Dear colleague,

A film clamped to its substrate goes into tension when its grains grow, because vanishing grain boundaries give up their excess volume. This letter derives that tension, and then the condition under which the stored strain energy brings the growth to rest.

PREMISES AND CONVENTIONS

(a) L is the mean linear intercept: the length of a long random test line divided by the number of grain boundaries it crosses. Growth takes L from L₀ to larger values.

(b) The boundary planes have no preferred orientation. The film is many times thicker than L, and the energies of its free surface and of its interface with the substrate do not change during growth.

(c) Each unit area of boundary carries an excess volume u > 0, the volume by which the film exceeds the same number of atoms in perfect crystal. It also carries a free energy γ > 0, taken at zero stress. Both are averages over the boundaries and stay constant, as does the temperature.

(d) If the film were detached, it would shrink equally in all directions and be free of stress.

(e) The substrate is rigid and the film adheres to it, so the film keeps its in-plane dimensions. Its upper surface is free, so the stress along the film normal is zero.

(f) The response is linear elastic, with no plastic flow and no diffusional relaxation. The ratio u/L₀ is small, and terms of second order in it are dropped from the strain.

(g) The film is free of stress at L = L₀. This premise is relaxed in step 8.

Tensile stress and tensile strain are positive. Energies per volume refer to the initial film volume.

STEP 1. BOUNDARY AREA PER VOLUME

Let S be the boundary area per unit volume. A test line meets a boundary element in proportion to the area which that element projects onto the plane normal to the line. If θ is the angle between the line and the normal of the element, the projection factor is |cos θ|. The number of crossings per unit length is therefore S times the mean of |cos θ|.

For random orientations, θ between 0 and π/2 has the probability density sin θ. The mean is

⟨|cos θ|⟩ = ∫ cos θ sin θ dθ = 1/2, from θ = 0 to π/2.

By the definition of L, the number of crossings per unit length is 1/L. Hence 1/L = S/2, or

S = 2/L.   (1)

STEP 2. FREE SHRINKAGE

Let V_c be the volume that the atoms of the film would fill as perfect crystal. With the boundaries included, the volume of the detached film is

V(L) = V_c (1 + 2u/L).

Growth from L₀ to L changes it by the relative amount

[V(L) − V(L₀)]/V(L₀) = −2u (1/L₀ − 1/L),

to first order in u/L₀. By premise (d) the shrinkage is the same in three perpendicular directions, so each of them takes one third of this small volume strain. The detached film would contract along every direction by

ε = (2u/3)(1/L₀ − 1/L).   (2)

For L > L₀ this is a positive number.

STEP 3. ELASTIC STRAIN OF THE CLAMPED FILM

The total in-plane strain is the sum of the free strain, −ε, and the elastic strain. Premise (e) sets that sum to zero. The elastic strain is therefore +ε along every in-plane direction: the substrate holds the film stretched by the amount it would have shrunk.

Along the film normal nothing holds the film. It contracts there until the normal stress vanishes.

STEP 4. BIAXIAL MODULUS AND STRESS

The biaxial modulus B is defined as the ratio of in-plane stress to in-plane elastic strain when both are equal along all in-plane directions and the normal stress is zero. Then

σ = B ε = B (2u/3)(1/L₀ − 1/L).   (3)

This is the tensile stress from grain growth.

For an elastically isotropic film with Young's modulus Y and Poisson's ratio ν, Hooke's law gives ε = (σ − νσ)/Y, and so B = Y/(1 − ν).

For a cubic metal whose grains all have a (111) plane parallel to the film, B follows from the elastic constants C₁₁, C₁₂ and C₄₄. Let n be the unit vector along [111], which is the film normal. An elastic strain ε in the plane and ε + 3q along n has, in the cube axes, the three diagonal components ε + q and the off-diagonal components q, because every product of two components of n equals 1/3. With K = C₁₁ + 2C₁₂, cubic elasticity gives

diagonal stress: a = K (ε + q),
off-diagonal stress: b = 2 C₄₄ q.

A matrix with equal diagonal entries a and equal off-diagonal entries b has the eigenvalue a + 2b along n and the eigenvalue a − b for every direction perpendicular to n. The first is the normal stress and must vanish:

K (ε + q) + 4 C₄₄ q = 0, so q = −K ε/(K + 4C₄₄).

The second is the in-plane stress. With a = −2b it equals −3b = −6 C₄₄ q. Therefore

B = 6 C₄₄ (C₁₁ + 2C₁₂)/(C₁₁ + 2C₁₂ + 4C₄₄).   (4)

The stress found here is the same along all in-plane directions, and it does not depend on how a grain is rotated about n. All grains thus carry the same stress, the tractions match at every boundary, and equation (4) holds for the whole film as well as for one grain.

STEP 5. HOW THE STRESS DEVELOPS

Equation (3) can be written as

σ = σ_∞ (1 − L₀/L), with σ_∞ = 2uB/(3L₀).   (5)

The stress rises with L and stays below σ_∞. Half of σ_∞ is present when the intercept has doubled. The limit depends on the initial intercept: a film that starts with half the intercept has twice the limiting stress.

Equation (3) also states that σ is linear in 1/L, with slope −2uB/3. Readings of σ and L taken during growth under the premises above therefore give the excess volume,

u = −(3/(2B)) dσ/d(1/L),

without any knowledge of γ.

STEP 6. FREE ENERGY DURING GROWTH

Write x = 1/L and x₀ = 1/L₀. Growth means that x falls from x₀ towards zero.

The boundary energy per volume is γS = 2γx, by equation (1).

The elastic energy per volume is the work needed to stretch the film from zero strain to ε. Two perpendicular in-plane directions contribute equally, and the normal direction contributes nothing because its stress is zero. With a stress Bs at the intermediate strain s,

W = ∫ 2Bs ds = Bε², from s = 0 to ε.

The sum of the two parts is

F(x) = 2γx + B (4u²/9)(x₀ − x)².   (6)

The rigid substrate does not move and the upper surface carries no load, so no external work has to be added. F is the quantity that must fall if growth is to proceed at constant temperature.

STEP 7. THE ARREST CONDITION

Differentiation of equation (6) gives

dF/dx = 2γ − (8Bu²/9)(x₀ − x).   (7)

At the start, x = x₀ and the derivative is 2γ > 0. A decrease of x then lowers F, so growth can begin. As x decreases, the second term grows in proportion to x₀ − x. The derivative reaches zero at x₀ − x = Δ, where

Δ = 9γ/(4Bu²).   (8)

The second derivative of F is 8Bu²/9 > 0, so this point is a minimum. Further growth beyond it would raise F. The arrested intercept is thus given by

1/L = 1/L₀ − 9γ/(4Bu²).   (9)

A finite intercept needs a positive right-hand side. Elastic arrest at a finite intercept therefore occurs in this model if and only if

1/L₀ > 9γ/(4Bu²).   (10)

If (10) is not met, dF/dx is positive for every x between x₀ and zero, and F falls throughout the growth.

The condition can be stated as a length. With L_c = 1/Δ = 4Bu²/(9γ), arrest requires L₀ < L_c, and the arrested intercept is L₀L_c/(L_c − L₀). A film that starts at L₀ = L_c/2 comes to rest at twice its initial intercept. The threshold length varies as the square of u, so doubling the excess volume makes it four times as long.

For growth that is followed up to a chosen intercept L_f, the corresponding question is whether arrest comes before L_f. By equation (8) this is so if and only if 1/L₀ − 1/L_f > Δ.

The same condition takes a simple form in terms of stress. By equation (3), the second term of equation (7) equals (4u/3)σ, so

dF/dx = 2 [γ − (2u/3)σ].   (11)

Growth stops when the stress reaches

σ* = 3γ/(2u).   (12)

The modulus has dropped out of the arrest stress. It enters the arrested intercept because it fixes how much growth is needed to build up σ*. Condition (10) is the same as σ_∞ > σ*.

Equation (11) can be verified through the forces on a single boundary. Let θ now be the angle between the boundary normal and the film normal. An equal in-plane tension σ exerts the normal traction σ sin²θ on that boundary. Its mean over random orientations is

σ ∫ sin³θ dθ = 2σ/3, from θ = 0 to π/2.

When a unit area of boundary disappears, the adjoining crystals must be drawn together by the thickness u against this tension. That costs the energy 2uσ/3 on average, while the energy γ is released. The net release per area is γ − 2uσ/3, in agreement with equation (11), since S = 2x supplies the factor 2.

The arrest point must be kept apart from the point where the total energy returns to its initial value. With D = x₀ − x, equations (6) and (8) give

F(x) − F(x₀) = −2γD + γD²/Δ.

This difference is lowest at D = Δ and returns to zero at D = 2Δ. Equating the total released boundary energy with the total stored elastic energy would thus overstate the arrest value of D by a factor of 2. At the true arrest point the boundaries have released 2γΔ per volume, and half of that is stored as elastic energy.

D/Δ is the varied parameter in the figure, which shows the changes of the boundary energy, the elastic energy and their sum in units of γΔ, for a film free of stress at the start and with 1/L₀ > 2.5Δ. The sum has its minimum at D = Δ, where growth stops, and regains its initial value only at D = 2Δ.

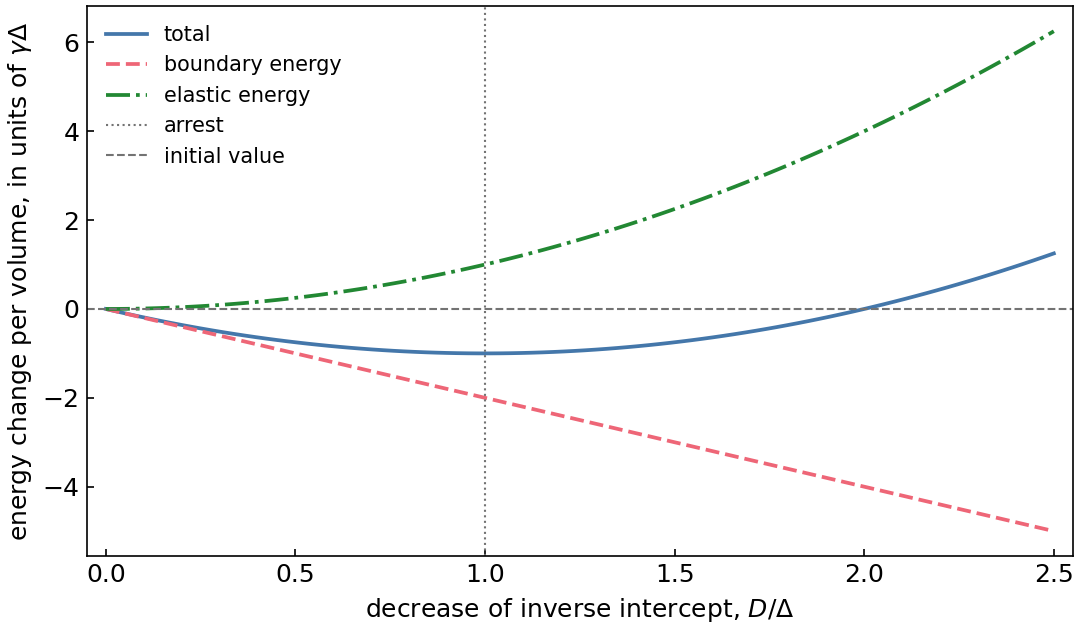

STEP 8. A FILM THAT STARTS UNDER STRESS

Suppose now that the film already carries an equal in-plane elastic stress σ₀ at L = L₀, with σ₀ < σ*. The elastic strain during growth becomes σ₀/B + ε, and the free energy is

F(x) = 2γx + B [σ₀/B + (2u/3)(x₀ − x)]².

Its derivative again has the form (11), with σ now the total stress σ₀ + Bε. At the start it equals 2[γ − (2u/3)σ₀], which is positive because σ₀ < σ*. Growth can begin, and it comes to rest if the total stress reaches σ* at a finite intercept. Solving σ₀ + Bε = σ* for the intercept gives

1/L = 1/L₀ − (9γ/(4Bu²)) (1 − σ₀/σ*).   (13)

Where equation (13) gives a positive 1/L, initial tension shortens the span of 1/L before arrest, and initial compression lengthens it. For σ₀ = 0, equation (13) returns to equation (9).

ILLUSTRATION: A SILVER FILM

Take a silver film whose grains all have a (111) plane parallel to the surface, and let the mean intercept grow from 80 nm to 2000 nm. The film is many times thicker than the final intercept and free of stress at the start.

The compiled room-temperature elastic constants (D. N. Blaschke) are C₁₁ = 123.99 GPa, C₁₂ = 93.67 GPa and C₄₄ = 46.12 GPa. Equation (4) gives

B = 174 GPa.

Two parameters are assumed: an excess volume per area u = 0.05 nm and a boundary free energy γ = 0.8 J/m². The results below rest on them and belong to this model film.

The elastic strain at the end of growth follows from equation (2):

ε = 4.00 × 10⁻⁴.

Equation (3) then gives the tensile stress

σ = 69.5 MPa.

The limit for unbounded growth, from equation (5), is σ_∞ = 72.4 MPa, so the growth considered here produces 96 percent of it.

For arrest, equation (12) requires

σ* = 24 GPa.

The final stress is 0.290 percent of this value. Since σ rises steadily with L, it stays below σ* on the whole path, and the derivative (7) remains positive. Strain energy does not arrest the growth.

Condition (10) leads to the same verdict. The threshold length is L_c = 0.241 nm, and the initial intercept exceeds it by a factor of 331.

The energies complete the account. Between the two intercepts the boundaries release 2γ(1/L₀ − 1/L) = 1.92 × 10⁷ J/m³, while the film stores Bε² = 2.78 × 10⁴ J/m³. The model film thus ends its growth under a tension of 69.5 MPa, with 0.145 percent of the released boundary energy held as elastic energy.